Frequency shift of a beam from a small added point mass

Result
A point mass δm fixed at x₀ on a beam shifts the frequency f_n of mode n, to first order in δm, by

  δf/f_n = −(δm / 2M_n) φ_n(x₀)²,  M_n = ∫₀ᴸ ρA φ_n² dx.

φ_n is the shape of mode n without the added mass and ρA the beam's mass per length. If x₀ is a node of φ_n, the shift is zero.

1. Premises and conventions

• Euler–Bernoulli beam on 0 ≤ x ≤ L, with deflection w(x,t), mass per length ρA(x) and bending stiffness EI(x). Both functions are piecewise smooth and bounded below by positive constants. No axial force.
• Small, undamped motion. The supports do no work and exclude rigid-body motion.
• The added mass moves with w(x₀,t). It brings no rotary inertia, no stiffness and no stress.
• ω_n = 2πf_n is a simple eigenfrequency: no other mode shares it.
• A prime means d/dx. A shape v(x) is admissible if v and v′ are continuous, its bending energy is finite, and it obeys the supports' conditions on deflection and slope.

Two symmetric forms shorten the writing:

  K(u,v) = ∫₀ᴸ EI u″v″ dx,  ⟨u,v⟩ = ∫₀ᴸ ρA uv dx.

K(v,v) is twice the bending energy. It is positive for every admissible v ≠ 0, because zero bending energy would mean a rigid-body motion.

2. Equation of motion in weak form

Virtual work with the inertial forces of beam and added mass gives, for every admissible v,

  K(w,v) + ⟨ẅ,v⟩ + δm ẅ(x₀,t) v(x₀) = 0.

Insert w = ψ(x) cos Ωt, so that ẅ = −Ω²w:

  K(ψ,v) = Ω² [⟨ψ,v⟩ + δm ψ(x₀)v(x₀)].  (1)

For δm = 0 the modes φ_k and frequencies ω_k satisfy

  K(φ_k,v) = ω_k² ⟨φ_k,v⟩.  (2)

Orthogonality: put v = φ_j in (2), exchange j and k, and subtract. Both forms are symmetric, so (ω_k² − ω_j²)⟨φ_k,φ_j⟩ = 0. Modes of different frequency are therefore orthogonal; within a repeated frequency they are chosen orthogonal. Hence

  ⟨φ_k,φ_j⟩ = M_k δ_kj,  K(φ_k,φ_j) = ω_k² M_k δ_kj.  (3)

3. Expansion in the bare modes

By the spectral theorem for this self-adjoint problem, the ω_k² are discrete and tend to infinity, and the φ_k are complete in the energy norm √K(v,v).

Values at x₀ must converge too. Let u be the static deflection under a unit point force at x₀. Virtual work gives K(u,v) = v(x₀) for every admissible v. The Cauchy–Schwarz inequality then yields

  v(x₀)² = K(u,v)² ≤ K(u,u) K(v,v) = u(x₀) K(v,v).

Convergence in energy thus implies convergence at x₀.

Define for each mode

  g_k = φ_k(x₀)²/M_k.

This is an inverse mass. Rescaling φ_k by a constant changes numerator and denominator by the same factor, so g_k does not depend on the normalisation.

Expand u = Σ b_k φ_k. Then φ_k(x₀) = K(u,φ_k) = b_k ω_k² M_k, and

  u(x₀) = Σ g_k/ω_k².  (4)

The left side is a finite compliance, so the sum converges. Section 4 uses this.

4. Frequency equation with the mass attached

Write ψ = Σ a_k φ_k and put v = φ_k in (1). With (3),

  a_k M_k (ω_k² − Ω²) = Ω² δm ψ(x₀) φ_k(x₀).  (5)

Set λ = Ω² and take λ different from every ω_k². If ψ(x₀) were zero, all a_k would vanish; so ψ(x₀) ≠ 0. Divide (5) by M_k(ω_k² − λ), multiply by φ_k(x₀), sum over k and cancel ψ(x₀):

  1 = δm λ Σ g_k/(ω_k² − λ).  (6)

Conversely, a root λ of (6) gives a mode: set ψ(x₀) = 1 and take the a_k from (5). Its energy is finite because the sum in (4) converges.

Separate the term k = n and multiply by ω_n² − λ:

  ω_n² − λ = δm λ [g_n + (ω_n² − λ) S_n(λ)],  (7)
  S_n(λ) = Σ_{k≠n} g_k/(ω_k² − λ).

S_n is smooth near λ = ω_n². Reason: ω_n² is isolated and simple and ω_k² → ∞, so |ω_k² − λ| ≥ c ω_k² for all k ≠ n with some constant c > 0. The series is then dominated by (4), and the same bound serves for its derivatives.

5. First-order shift

Case φ_n(x₀) ≠ 0. At δm = 0 equation (7) has the root λ = ω_n², and the derivative of (left side − right side) with respect to λ is −1 there. By the implicit function theorem one smooth branch λ(δm) starts at ω_n². For δm > 0 the branch does not return to ω_n², since (7) would then read 0 = δm ω_n² g_n. It therefore solves (6) near δm = 0 and is a true mode.

Differentiate (7) with respect to δm and set δm = 0. The bracket reduces to g_n:

  dλ/dδm = −ω_n² g_n.

Since f = √λ/2π, small changes obey δf/f = δλ/2λ. Hence

  δf/f_n = −½ g_n δm = −(δm / 2M_n) φ_n(x₀)².  (8)

Case φ_n(x₀) = 0. Put ψ = φ_n and Ω = ω_n in (1). The added term vanishes and (1) becomes (2). The mode and its frequency stay unchanged for every δm, not just to first order.

Energy reading. In mode n with amplitude a, the peak kinetic energy of the beam is ½ω_n²M_n a², and that of the added mass, evaluated with the bare shape, is ½ω_n² δm φ_n(x₀)² a². Their ratio is g_n δm. The fractional shift is minus half this ratio.

6. Next order and the one-mode model

Put ω_n² − λ = ω_n²(g_n δm + b δm²) into (7) and collect the terms in δm². This gives b = −g_n² + ω_n² g_n S_n, with S_n taken at ω_n². Taking the square root of λ/ω_n²,

  f/f_n = 1 − ½ g_n δm + [⅜ g_n² − ½ ω_n² g_n S_n] δm² + O(δm³).  (9)

The term ⅜ g_n² comes from mode n alone. The term with S_n comes from the change of mode shape.

The one-mode model keeps the bare shape, that is, S_n = 0. Equation (7) then gives

  λ = ω_n²/(1 + g_n δm).  (10)

This is an oscillator with coordinate w(x₀,t), effective mass m_eff = 1/g_n = M_n/φ_n(x₀)² and spring constant ω_n² m_eff, to which δm is added. It reproduces (8).

For n = 1 the model gives an upper bound. On the branch that starts at ω₁² one has λ < ω₁², so S₁(λ) ≥ 0. Rearranged, (7) reads

  (ω₁² − λ)(1 − δm λ S₁) = δm λ g₁.

The right side is positive, so the second factor lies between 0 and 1. Hence ω₁² − λ ≥ δm λ g₁, which means λ ≤ ω₁²/(1 + g₁δm).

7. Example: uniform beam, pinned at both ends

Here φ_n = sin(nπx/L) and M_n = M_b/2, where M_b = ρAL is the beam mass. Equation (8) becomes

  δf/f_n = −(δm/M_b) sin²(nπx₀/L).

The shift is −δm/M_b at an antinode and zero at x₀ = jL/n for integer j.

8. Uniform beam clamped at both ends, mass at midspan

Bare mode. Measure ξ = x − L/2 from midspan. Away from point loads (2) gives EI φ⁗ = ρA ω² φ. Set β⁴ = ρAω²/EI and z = βL/2.

Symmetric solutions combine cos βξ and cosh βξ. Zero deflection at ξ = ±L/2 fixes their ratio:

  φ = cos βξ/cos z − cosh βξ/cosh z.

Zero slope at the clamps requires

  tan z + tanh z = 0.  (11)

Antisymmetric solutions combine sin βξ and sinh βξ, and the clamps require tan z = tanh z. On (0, π/2) tan z > z > tanh z, and on (π/2, π) tan z < 0, so their first root lies above π. Equation (11) has its first root z₁ = 2.3650 between π/2 and π. The fundamental mode is therefore symmetric.

Modal mass. With s = βξ,

  ∫ φ₁² dξ = (L/z₁) ∫₀^{z₁} (cos s/cos z₁ − cosh s/cosh z₁)² ds.

• The two squares integrate to (z₁/2)(1/cos²z₁ + 1/cosh²z₁) + ½(tan z₁ + tanh z₁).
• The cross term integrates to −(tan z₁ + tanh z₁).
• By (11) both sums of tangents vanish.
• Also 1/cos²z₁ + 1/cosh²z₁ = 2 + tan²z₁ − tanh²z₁ = 2.

The integral over s is z₁, so M₁ = ρAL = M_b in this normalisation.

At midspan φ₁² = (1/cos z₁ − 1/cosh z₁)² = 2 − 2/(cos z₁ cosh z₁) = 2.522. Equation (8) gives

  δf/f₁ = −C δm/M_b,  C = 1 − 1/(cos z₁ cosh z₁) = 1.261.  (12)

By symmetry φ₁′ = 0 at midspan, so d(φ₁²)/dx = 2φ₁φ₁′ = 0 there. A small placement error ε changes the shift in order ε², not ε.

Frequency equation for finite δm. Integrate (1) by parts on each half. The terms in v(x₀) give EI[ψ‴(x₀+) − ψ‴(x₀−)] = δm Ω² ψ(x₀). For symmetric ψ, ψ‴ is odd about midspan, so

  −2EI ψ‴(x₀−) = δm Ω² ψ(x₀).

Now let q⁴ = ρAΩ²/EI and z = qL/2. On the left half the clamp at x = 0 and zero slope at midspan give

  ψ = (cosh z − cos z)(cosh qx − cos qx) − (sinh z + sin z)(sinh qx − sin qx).

At midspan ψ = 2(1 − cosh z cos z) and ψ‴ = −2q³(cosh z sin z + sinh z cos z). With r = δm/M_b the force condition becomes

  cosh z sin z + sinh z cos z = r z (1 − cosh z cos z).  (13)

On (π/2, π) the left side falls and the right side rises with z. For 0 ≤ r < 1 the left side is larger at π/2, since cosh(π/2) > π/2, and smaller at π. Equation (13) thus has one root z_r in this interval, and it starts at z₁ for r = 0. Since Ω ∝ z²,

  f/f₁ = (z_r/z₁)².  (14)

How well does the first-order formula hold as the added mass grows? The plot shows f/f₁ against r for a mass at midspan of the clamped beam, from the full result (14) and from the first-order shift (12). The two agree for small r, but the first-order line then falls increasingly below the full curve and so overstates the drop in frequency.

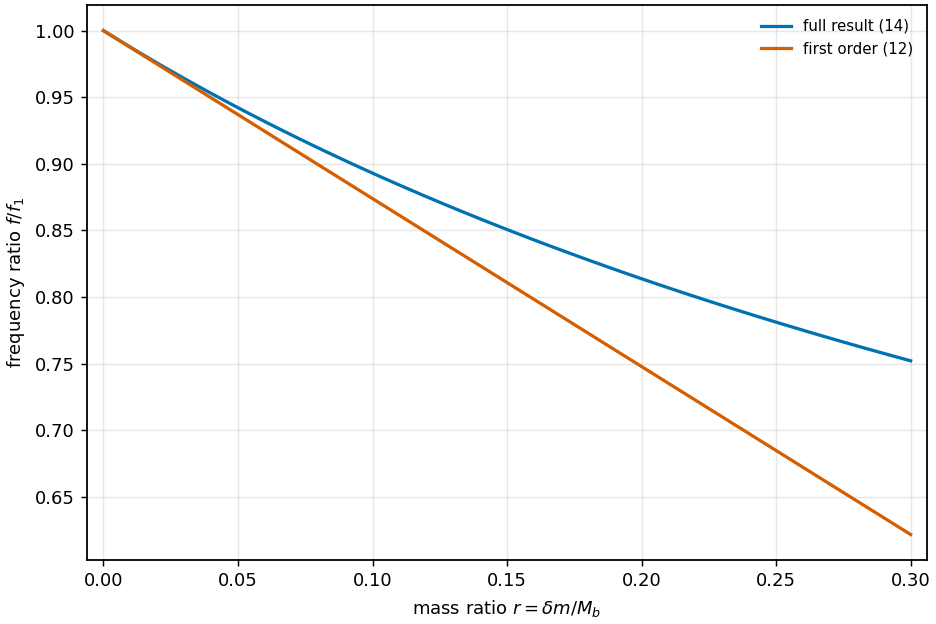

9. Numerical illustration: platinum dot on a polysilicon beam

Task: find how far a dot deposited by a focused ion beam at midspan trims the fundamental frequency of a clamped beam.

Model beam
• length 100 µm, width 10 µm, thickness 2 µm, bending along the thickness
• assumed density 2300 kg/m³ and assumed Young's modulus 160 GPa

Model dot
• cylinder of diameter 2 µm and height 0.5 µm
• assumed density 12000 kg/m³ for the platinum deposit
• treated as a point mass under the premises of section 1

Step 1, masses. M_b is density times beam volume: 4.60 × 10⁻¹² kg. The dot has δm = density × π × diameter² × height/4 = 1.88 × 10⁻¹⁴ kg. The ratio is r = 0.00410.

Step 2, bare frequency. For a rectangular section I/A = thickness²/12. With β = 2z₁/L,

  f₁ = (1/2π)(2z₁/L)² √(EI/ρA) = 1.715 MHz.

Step 3, shift. Equation (12) gives δf/f₁ = −0.517 %, or δf = −8.86 kHz.

Step 4, check. The root of (13) is z_r = 2.3589, and (14) gives a shift of −0.513 %. The first-order formula overstates the drop by 0.74 % of its value.

In this model the dot lowers the fundamental frequency by 8.86 kHz to first order in its mass. The same dot at midspan leaves the antisymmetric modes unshifted, because midspan is a node of each of them.